\section*{Franz--Keldysh absorption from two swept levels}

A photon with energy below the direct gap can be absorbed when an electric field is applied. Two levels, one valence state and one conduction state swept through $k$-space by the field, already contain the effect. This page solves them in closed form, sums over the transverse wavevector, compares the sum with the stationary-state theory, and puts in numbers for a model of a tensile-strained Ge waveguide core in a lateral p-i-n diode.

\subsection*{Premises and conventions}

\begin{itemize}
\item The bands are parabolic and isotropic, with direct gap $E_g$ and reduced mass $\mu$. The valence band is full and the conduction band is empty.
\item The field $F>0$ is uniform, $e>0$ is the elementary charge, and the $z$ axis points along the force on an electron.
\item Excitons, level broadening, indirect transitions and field-induced band mixing without a photon are left out.
\item The photon energy is $E=\hbar\omega$. Its wavevector is set to zero, so transitions are vertical. The coupling $W$ between the two states is real and independent of $k$, and the counter-rotating term is dropped.
\item Rates are per spin channel and to first order in the light intensity.
\end{itemize}

The field sets an energy scale $\hbar\theta$ and a scaled distance $x$ below the gap:
\begin{equation}
\hbar\theta=\left(\frac{e^2F^2\hbar^2}{2\mu}\right)^{1/3},\qquad
x=\frac{E_g-E}{\hbar\theta}.
\end{equation}

\subsection*{The two-level model}

The force moves both states through the same wavevectors, $k_z=eFt/\hbar$, while the transverse wavevector $k_\perp$ stays fixed. In the frame rotating with the light, the Hamiltonian in the basis (valence, conduction) is
\begin{equation}
H(t)=\begin{pmatrix}0&W\\ W&\hbar\theta\,(x_\perp+s^2)\end{pmatrix},
\qquad s=\theta t,\qquad
x_\perp=x+\frac{\hbar^2k_\perp^2}{2\mu\,\hbar\theta}.
\end{equation}
A common energy, which changes only a common phase, has been subtracted. The term $s^2$ is the kinetic energy $e^2F^2t^2/(2\mu)$ divided by $\hbar\theta$.

The electron starts in the valence state at $t\to-\infty$. To first order in $W$, its final conduction amplitude is
\begin{equation}
c=-\frac{iW}{\hbar\theta}\int_{-\infty}^{\infty}e^{i(s^3/3+x_\perp s)}\,ds
=-\frac{2\pi iW}{\hbar\theta}\,\mathrm{Ai}(x_\perp),
\end{equation}
because the integral is $2\pi$ times the standard integral for the Airy function. One sweep therefore excites the electron with probability
\begin{equation}
P(x_\perp)=4\pi^2\left(\frac{W}{\hbar\theta}\right)^2\mathrm{Ai}^2(x_\perp).
\end{equation}

Below the gap $x_\perp>0$, and the diagonal elements of $H$ never cross at real time. They coincide at the complex times $s=\pm i\sqrt{x_\perp}$. Shift the integration line to $s=u+i\sqrt{x_\perp}$. The integrand has no poles, and the end pieces of the contour vanish because $|e^{is^3/3}|$ contains the factor $e^{-(\mathrm{Re}\,s)^2\,\mathrm{Im}\,s}$. The result is
\begin{equation}
\mathrm{Ai}(x_\perp)=\frac{e^{-2x_\perp^{3/2}/3}}{2\pi}
\int_{-\infty}^{\infty}e^{-\sqrt{x_\perp}\,u^2}\cos\frac{u^3}{3}\,du .
\end{equation}
The exponential has come out as a factor before any approximation of the integral. Squaring the amplitude doubles its exponent to $-4x_\perp^{3/2}/3$.

\subsection*{From one sweep to the absorption rate}

States have density $1/(2\pi)^3$ in $k$-space per unit volume and flow along $k_z$ at speed $eF/\hbar$. Each passes $k_z=0$ once, so the excitation rate per volume is
\begin{equation}
R=\frac{eF}{\hbar}\int\frac{d^2k_\perp}{(2\pi)^3}\,P(x_\perp)
=\frac{\mu eF\,W^2}{\hbar^3\,\hbar\theta}\int_x^\infty\mathrm{Ai}^2(t)\,dt .
\end{equation}
Here $d^2k_\perp=2\pi k_\perp dk_\perp$ and $k_\perp dk_\perp=(\mu\,\hbar\theta/\hbar^2)\,dx_\perp$ were used. The Airy equation $\mathrm{Ai}''=x\,\mathrm{Ai}$ gives
\begin{equation}
\frac{d}{dx}\left[\mathrm{Ai}'^2(x)-x\,\mathrm{Ai}^2(x)\right]=-\mathrm{Ai}^2(x).
\end{equation}
The bracket vanishes at $x\to\infty$, hence
\begin{equation}
G(x)\equiv\int_x^\infty\mathrm{Ai}^2(t)\,dt=\mathrm{Ai}'^2(x)-x\,\mathrm{Ai}^2(x).
\end{equation}
With $eF=(\hbar\theta)^{3/2}\sqrt{2\mu}/\hbar$, the rate becomes
\begin{equation}
R=\frac{\mu\sqrt{2\mu\,\hbar\theta}}{\hbar^4}\,W^2\,G(x).
\end{equation}

\subsection*{Comparison with the general statement}

The general theory uses stationary states of the electron--hole separation in a linear potential. Choose the direction of the separation coordinate $z$ so that the potential is $eFz$. With the length $\ell=\hbar\theta/(eF)$, the longitudinal states normalised per unit energy are
\begin{equation}
\phi_\varepsilon(z)=\frac{1}{\sqrt{\ell\,\hbar\theta}}\,
\mathrm{Ai}\!\left(\frac{z}{\ell}-\frac{\varepsilon}{\hbar\theta}\right).
\end{equation}
A vertical transition creates the pair at zero separation. The transverse motion has the density of states $\mu/(2\pi\hbar^2)$ per area, so Fermi's golden rule gives
\begin{equation}
R=\frac{2\pi}{\hbar}W^2\,\frac{\mu}{2\pi\hbar^2}
\int_0^\infty d\varepsilon_\perp\,
\frac{\mathrm{Ai}^2(x+\varepsilon_\perp/\hbar\theta)}{\ell\,\hbar\theta}
=\frac{\mu W^2}{\hbar^3\ell}\,G(x).
\end{equation}
Since $1/\ell=eF/(\hbar\theta)$, this equals the two-level sum, including the prefactor. Under the stated premises, the swept pair of levels and the stationary states give the same absorption.

The absorption coefficient is $\alpha=ER/I$, with $I$ the light intensity. For constant refractive index and momentum matrix element, $W^2\propto I/E^2$, so
\begin{equation}
\alpha(E,F)=\frac{K}{E}\,\pi\sqrt{\hbar\theta}\,
\left[\mathrm{Ai}'^2(x)-x\,\mathrm{Ai}^2(x)\right].
\end{equation}
The constant $K$ is fixed at zero field. For $E>E_g$ and $F\to0$, $x\to-\infty$ and the Airy asymptotics give $G(x)\to\sqrt{-x}/\pi$. Thus $\alpha\to K\sqrt{E-E_g}/E$, the square-root edge of parabolic bands.

\subsection*{The exponential tail, with bounds}

Replacing the cosine in the shifted integral by its upper bound 1 gives, for $x>0$,
\begin{equation}
\mathrm{Ai}^2(x)\le B(x),\qquad
B(x)=\frac{e^{-4x^{3/2}/3}}{4\pi\sqrt{x}} .
\end{equation}
Using $\cos y\ge1-y^2/2$ and the sixth moment of the Gaussian gives
\begin{equation}
\mathrm{Ai}^2(x)\ge B(x)\left(1-\frac{5}{24x^{3/2}}\right).
\end{equation}
To integrate these bounds, define
\begin{equation}
T(x)=\frac{e^{-4x^{3/2}/3}}{8\pi x},\qquad
-T'(x)=B(x)\left(1+\frac{1}{2x^{3/2}}\right).
\end{equation}
The integral of $B$ from $x$ to infinity therefore lies between $T(x)[1-1/(2x^{3/2})]$ and $T(x)$. Combining the estimates yields
\begin{equation}
1-\frac{17}{24x^{3/2}}\le\frac{G(x)}{T(x)}\le1 .
\end{equation}
Both sides tend to 1 for large $x$. Inserting $T$ for $G$ gives the tail well below the gap:
\begin{equation}
\alpha\simeq\frac{K}{E}\,\frac{e\hbar F}{8\sqrt{2\mu}\,(E_g-E)}
\exp\!\left[-\frac{4\sqrt{2\mu}\,(E_g-E)^{3/2}}{3e\hbar F}\right].
\end{equation}
The transverse sum changes the factor in front of the exponential and leaves the exponent of the single pair at $k_\perp=0$ unchanged.

\subsection*{Numbers for a strained-Ge waveguide model}

The compiled room-temperature direct gap of Ge is 0.8 eV (Waroquiers 2013). Tensile strain enters as an assumed lowering of the gap by 10 meV. One valence band is kept, with an assumed reduced mass of 0.03 electron masses. The intrinsic region is 1000 nm wide and carries a total potential drop $U$, including the built-in part, so $F=U/w$. At a vacuum wavelength of 1600 nm the photon energy is 0.7749 eV, which lies 15.1 meV below the model gap.

First take the two levels at $k_\perp=0$ with $U=$ 2 V and an assumed coupling $W=$ 0.1 meV. The scale is $\hbar\theta=$ 17.2 meV, the scaled distance is $x=$ 0.878, and one sweep excites the electron with a probability of 32.4 parts per million.

For the full sum, $K$ is set by an assumed zero-field absorption of 3000 cm$^{-1}$ at a photon energy 50 meV above the gap. In the table, ``bound'' is $1-17/(24x^{3/2})$.

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$\lambda$ (nm) & $F$ (kV/cm) & $\hbar\theta$ (meV) & $x$ & bound & $G/T$ & $\alpha$ (cm$^{-1}$)\\
\hline
1600 & 10 & 10.8 & 1.39 & $0.570$ & 0.752 & 11.4\\
1600 & 20 & 17.2 & 0.878 & $0.139$ & 0.635 & 57.5\\
1600 & 40 & 27.3 & 0.553 & $-0.721$ & 0.506 & 159\\
1650 & 20 & 17.2 & 2.24 & $0.789$ & 0.848 & 1.05\\
\hline
\end{tabular}
\end{center}

Every ratio $G/T$ lies between its bound and 1, and in these four cases the ratio grows with $x$. The negative bound in the third row gives no information beyond $G>0$. That row needs the full Airy expression: the tail formula overestimates its absorption by a factor of 1.98.

The second and fourth rows differ in wavelength alone. Between them $\alpha$ falls by a factor of 54.8, of which the exponential supplies 29.5. The rest comes from $1/(E_g-E)$, $1/E$ and the change in $G/T$.

On the long-wavelength side of the gap the curves fan out, and the absorption falls more steeply the weaker the field. They show $\alpha$ from the full Airy expression at 10, 20 and 40 kV/cm, with the model gap of 0.790 eV, the reduced mass of 0.03 electron masses and $K$ held fixed. The vertical line marks the wavelength of the gap, 1569 nm.

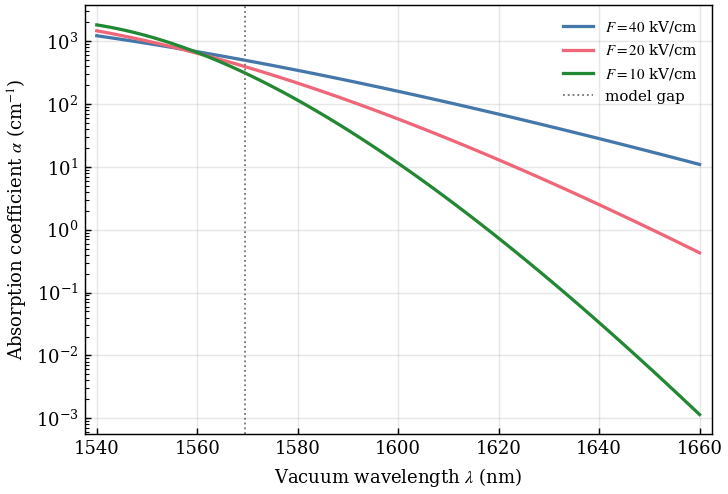

For a modulator of length 0.05 mm, assume that the modal power absorption equals $\alpha$. Raising $U$ from 1 V to 4 V at 1600 nm then adds an attenuation of
\begin{equation}
10\log_{10}(e_{\mathrm N})\,\left[\alpha(U_3)-\alpha(U_1)\right]L
= 3.20\ \mathrm{dB},
\end{equation}
where $e_{\mathrm N}$ is the base of natural logarithms, $L$ is the length, and $U_1$ and $U_3$ are the lower and higher drops. This value belongs to the model with its assumed strain shift, mass and absorption scale.